## Rate control and barrier errors in growth from disilane

Silicon grows on Si(100) from $\mathrm{Si_2H_6}$ in a two-step model with these premises.

- Each surface site is vacant or holds one H atom. The fraction of occupied sites is $\theta$, and occupation is random.
- A molecule adsorbs irreversibly on two vacant sites. The number of molecules adsorbed per site and unit time is $k_a(1-\theta)^2$. The gas pressure and the number of neighbouring pairs per site are contained in $k_a$.
- The adsorbed fragments decompose so fast that their own coverage is set to zero. Each molecule delivers $m$ Si atoms to the crystal and $\nu$ H atoms to the surface. For $\mathrm{Si_2H_6}$, $m=2$ and $\nu=6$.
- Hydrogen leaves by first-order desorption. The number of H atoms lost per site and unit time is $k_d\theta$, and $\mathrm{H_2}$ does not readsorb.
- Growth creates as many sites as it buries.

The growth rate $G$ is the number of Si atoms added per site and unit time. The rate constants are $k_a=A_a e^{-E_a/k_BT}$ and $k_d=A_d e^{-E_d/k_BT}$, with prefactors and barriers that do not depend on $\theta$. Temperature and pressure are held fixed throughout.

### Problem 1: Steady coverage and growth rate

Find the steady hydrogen coverage as a function of $x=\nu k_a/k_d$, and express $G$ through it.

**Solution.** The hydrogen balance is

$$\frac{d\theta}{dt}=\nu k_a(1-\theta)^2-k_d\theta .$$

In the steady state the right-hand side vanishes, so

$$\frac{\theta}{(1-\theta)^2}=x,\qquad\text{or}\qquad x\theta^2-(2x+1)\theta+x=0 .$$

The product of the two roots is 1, and their sum $2+1/x$ exceeds 2. One root therefore lies between 0 and 1 and the other above 1. The physical root is

$$\theta=\frac{2x+1-\sqrt{1+4x}}{2x}.$$

Put $s=\sqrt{1+4x}$, so that $4x=(s-1)(s+1)$. The numerator is $2x+1-s=(s-1)^2/2$ and the denominator is $2x=(s-1)(s+1)/2$. Hence

$$\theta=\frac{s-1}{s+1},\qquad s=\sqrt{1+4x}=\frac{1+\theta}{1-\theta}.$$

The derivative of the right-hand side of the balance with respect to $\theta$ is $-2\nu k_a(1-\theta)-k_d$, which is negative for $0\le\theta\le1$. The surface therefore relaxes to this coverage from any starting coverage.

Each adsorbed molecule adds $m$ Si atoms, and the steady balance converts the adsorption rate into the desorption rate:

$$G=m k_a(1-\theta)^2=\frac{m}{\nu}\,k_d\,\theta .$$

Both forms give the same number, although one names adsorption and the other desorption. Which step controls growth has to be found from derivatives, because $\theta$ itself depends on both rate constants.

### Problem 2: The two rate-control factors

The rate-control factor of a step is the logarithmic derivative of the growth rate with respect to its rate constant, with the other rate constant fixed:

$$X_a=\left(\frac{\partial\ln G}{\partial\ln k_a}\right)_{k_d},\qquad X_d=\left(\frac{\partial\ln G}{\partial\ln k_d}\right)_{k_a}.$$

Express both through $\theta$, and find the coverage at which the two steps have equal control.

**Solution.** Take the logarithm of the steady-state condition, $\ln x=\ln\theta-2\ln(1-\theta)$, and differentiate:

$$\frac{d\ln x}{d\theta}=\frac1\theta+\frac{2}{1-\theta}=\frac{1+\theta}{\theta(1-\theta)} .$$

Since $d\ln\theta=d\theta/\theta$, this gives

$$\frac{d\ln\theta}{d\ln x}=\frac{1-\theta}{1+\theta}=\frac1s .$$

Now use $\ln G=\ln(m/\nu)+\ln k_d+\ln\theta$. At fixed $k_d$, a change of $\ln k_a$ changes $\ln x$ by the same amount. At fixed $k_a$, a change of $\ln k_d$ changes $\ln x$ by the opposite amount and also enters directly. Therefore

$$X_a=\frac{1-\theta}{1+\theta},\qquad X_d=1-\frac{1-\theta}{1+\theta}=\frac{2\theta}{1+\theta}.$$

For $\theta\to0$, $X_a\to1$ and adsorption controls growth. For $\theta\to1$, $X_d\to1$ and desorption controls it. Equal control requires $1-\theta=2\theta$, so

$$\theta=\frac13,\qquad s=2,\qquad x=\frac34 .$$

### Problem 3: The sum rule as a scaling law

Show without the explicit coverage that $X_a+X_d=1$. State what happens to the coverage and the growth rate when both barriers are shifted by the same energy $\varepsilon$.

**Solution.** Multiply both rate constants by a common factor $\lambda>0$. The ratio $x$ does not change, so $\theta$ does not change. The growth rate is a rate constant times a function of $\theta$, so

$$G(\lambda k_a,\lambda k_d)=\lambda\,G(k_a,k_d).$$

Differentiate the logarithm of this relation with respect to $\ln\lambda$ and set $\lambda=1$. The left side gives $X_a+X_d$ and the right side gives 1:

$$X_a+X_d=1 .$$

The factors found in Problem 2 obey this rule, since $(1-\theta)+2\theta=1+\theta$.

In terms of barriers, $\partial\ln k_a/\partial E_a=-1/k_BT$, and the same holds for desorption. Hence

$$-k_BT\,\frac{\partial\ln G}{\partial E_a}=X_a,\qquad -k_BT\,\frac{\partial\ln G}{\partial E_d}=X_d .$$

A common shift $\varepsilon$ of both barriers corresponds to $\lambda=e^{-\varepsilon/k_BT}$. It multiplies $G$ by this factor and leaves $\theta$ unchanged. A calculated coverage that agrees with the true one is therefore no proof that the calculated growth rate is right.

### Problem 4: A bound for finite errors

A first-principles calculation supplies the barriers $E_a$ and $E_d$. The true barriers are $E_a+\varepsilon_a$ and $E_d+\varepsilon_d$, with $|\varepsilon_a|\le\Delta$ and $|\varepsilon_d|\le\Delta$. The prefactors are taken as correct. Bound the ratio $\rho=G_{\rm true}/G_{\rm calc}$ without assuming that the errors are small.

**Solution.** The true rate constants are $k_ae^{u}$ and $k_de^{v}$, where

$$u=-\frac{\varepsilon_a}{k_BT},\qquad v=-\frac{\varepsilon_d}{k_BT}.$$

Join the calculated and true rate constants by the path $k_ae^{ut}$, $k_de^{vt}$ with $0\le t\le1$. Along it $\ln k_a$ changes at the rate $u$ and $\ln k_d$ at the rate $v$, so

$$\ln\rho=\int_0^1\left[X_a(t)\,u+X_d(t)\,v\right]dt,\qquad X_a(t)=\frac{1}{\sqrt{1+4x\,e^{(u-v)t}}},\qquad X_d(t)=1-X_a(t).$$

Here $x$ belongs to the calculated barriers. At each point of the path both factors are positive and sum to one. The integrand is thus a weighted mean of $u$ and $v$, and so is its integral:

$$\min(u,v)\le\ln\rho\le\max(u,v).$$

Since $u$ and $v$ both lie between $-\Delta/k_BT$ and $+\Delta/k_BT$,

$$\boxed{\,e^{-\Delta/k_BT}\le\frac{G_{\rm true}}{G_{\rm calc}}\le e^{\Delta/k_BT}\,}$$

The control factors may change strongly along the path without affecting this argument, because their sum stays equal to one. The number of barriers does not enter the exponent: two barrier errors of size $\Delta$ give the factor $e^{\Delta/k_BT}$, not its square.

The bound cannot be tightened without further information on the errors. By Problem 3, $\varepsilon_a=\varepsilon_d=-\Delta$ gives the upper limit and $\varepsilon_a=\varepsilon_d=+\Delta$ gives the lower one.

### Problem 5: Errors of opposite sign

Let the two errors have equal size and opposite sign, so that $u=q$ and $v=-q$. Find the largest factor by which the true growth rate can exceed the calculated one, for any value of $q$. Compare the finite result with its first-order estimate.

**Solution.** Multiply the two forms of $G$ from Problem 1:

$$G^2=\frac{m^2}{\nu}\,k_ak_d\,\theta(1-\theta)^2,\qquad G=\frac{m}{\sqrt\nu}\sqrt{k_ak_d}\;\sqrt\theta\,(1-\theta).$$

Opposite errors leave the product $k_ak_d$ unchanged. With $\theta_0$ the calculated coverage and $\theta_q$ the true one,

$$\rho=\frac{\sqrt{\theta_q}\,(1-\theta_q)}{\sqrt{\theta_0}\,(1-\theta_0)} .$$

The derivative of $\ln[\sqrt\theta(1-\theta)]$ is $1/(2\theta)-1/(1-\theta)$. It is positive below $\theta=1/3$ and negative above, so the numerator is largest at $\theta_q=1/3$, where it equals $2/(3\sqrt3)$. Hence

$$\rho\le\rho_{\max}=\frac{2}{3\sqrt3\,\sqrt{\theta_0}\,(1-\theta_0)} .$$

The maximum is at the coverage of equal control found in Problem 2. Beyond it, a further transfer of barrier height from one step to the other slows growth.

To first order in $q$ the control factors keep their calculated values, and

$$\ln\rho\approx(X_a-X_d)\,q .$$

The full slope is $d\ln\rho/dq=X_a-X_d=2/s-1$, evaluated at $x\,e^{2q}$. It decreases as $q$ increases, so $\ln\rho$ is a concave function of $q$ and lies below its tangent at $q=0$. For opposite errors the first-order estimate is therefore an upper bound on $\rho$.

### Problem 6: Disilane on Si(100)

Apply the results to growth from $\mathrm{Si_2H_6}$ on Si(100) at 550 °C, with a barrier error of at most $\Delta=$ 0.15 eV for each step. The model takes the following assumed parameters as the calculated input: $E_a=$ 0.3 eV, $E_d=$ 2.5 eV, $A_a=$ 10 s$^{-1}$ at the working pressure, and $A_d=$ 10¹⁵ s$^{-1}$. Find the control factors, the interval that contains the true growth rate, and the effect of each combination of extreme errors. Find also the barrier accuracy that guarantees the growth rate within a factor of 2.

**Solution.** *The bound.* The temperature is $T=$ 823.15 K, and $k_BT=$ 70.9 meV. The ratio of error to thermal energy is $\Delta/k_BT=$ 2.11, so

$$e^{-\Delta/k_BT}\le\rho\le e^{\Delta/k_BT}$$

with $e^{\Delta/k_BT}=$ 8.29. This factor depends on $\Delta$ and $T$, and on none of the four assumed parameters. Squaring it, as if each barrier had full control at the same time, would give 68.7.

*The calculated state.* The rate constants are $k_a=$ 0.146 s$^{-1}$ and $k_d=$ 0.494 s$^{-1}$. With $\nu=6$,

- $x=6k_a/k_d=$ 1.77;
- $s=\sqrt{1+4x}=$ 2.84;
- $\theta_0=(s-1)/(s+1)=$ 0.479;
- $X_a=$ 0.352 and $X_d=$ 0.648.

Desorption has the larger share of control. With $m=2$ the calculated growth rate is $G_{\rm calc}=2k_a(1-\theta_0)^2=$ 0.0789 Si atoms per site and second. The true rate in this model lies between 0.00952 and 0.654 Si atoms per site and second.

*The extreme errors.* For each combination, the true barriers give new rate constants, a new coverage and a new growth rate. The last column is the first-order estimate $\exp(X_au+X_dv)$ with the calculated control factors.

| $\varepsilon_a$ | $\varepsilon_d$ | true $\theta$ | $\rho$ | first-order estimate |
|---|---|---|---|---|
| $-\Delta$ | $-\Delta$ | 0.479 | 8.29 | 8.29 |
| $+\Delta$ | $+\Delta$ | 0.479 | 0.121 | 0.121 |
| $-\Delta$ | $+\Delta$ | 0.913 | 0.230 | 0.534 |
| $+\Delta$ | $-\Delta$ | 0.0245 | 0.424 | 1.87 |

The first two rows reach the limits of the bound at unchanged coverage. The last two rows lie inside it, and in both the true rate is below the calculated one.

In the last row the first-order estimate has the wrong direction: it predicts faster growth, while the full solution gives slower growth. The cause is a transfer of control. The adsorption factor rises from 0.352 at the calculated barriers to 0.952 at the true ones, so the higher adsorption barrier outweighs the lower desorption barrier. The bound of Problem 4 covers this case because it uses the sum of the factors and not their calculated values.

For opposite errors of any common size, Problem 5 gives $\rho_{\max}=$ 1.07. Errors of equal size and opposite sign therefore cannot raise the true growth rate of this model above the calculated one by more than this factor.

The full solution passes through a low maximum and then falls, while the first-order estimate keeps rising. The curves show $\rho$ against the opposite error $\varepsilon=\varepsilon_a=-\varepsilon_d$ at 550 °C, with the assumed barriers and prefactors of this problem held fixed. They touch at $\varepsilon=0$, and on both sides the full solution lies below the estimate.

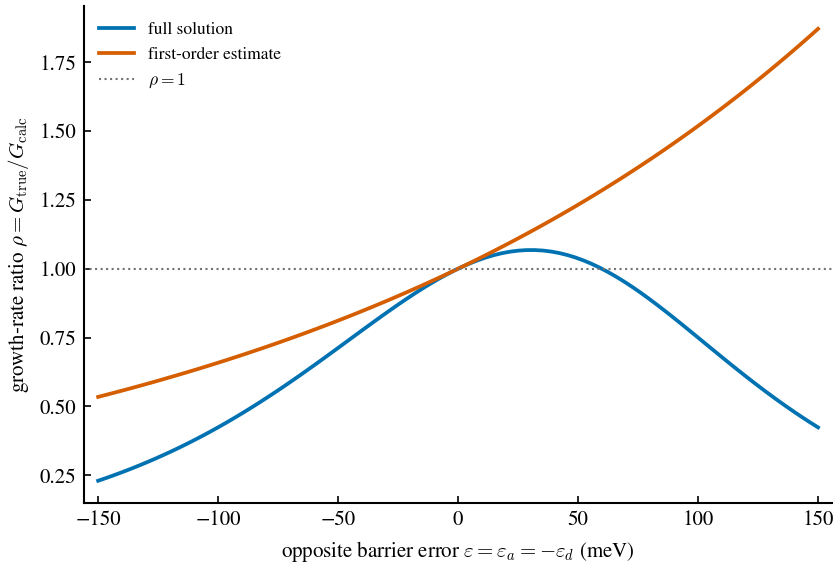

*The required accuracy.* A guaranteed factor of 2 requires $e^{\Delta/k_BT}\le2$, hence

$$\Delta\le k_BT\ln2 .$$

At this temperature the limit is 49.2 meV for each barrier. By the scaling law of Problem 3, a common error above this limit changes the growth rate by more than a factor of 2, whatever the coverage.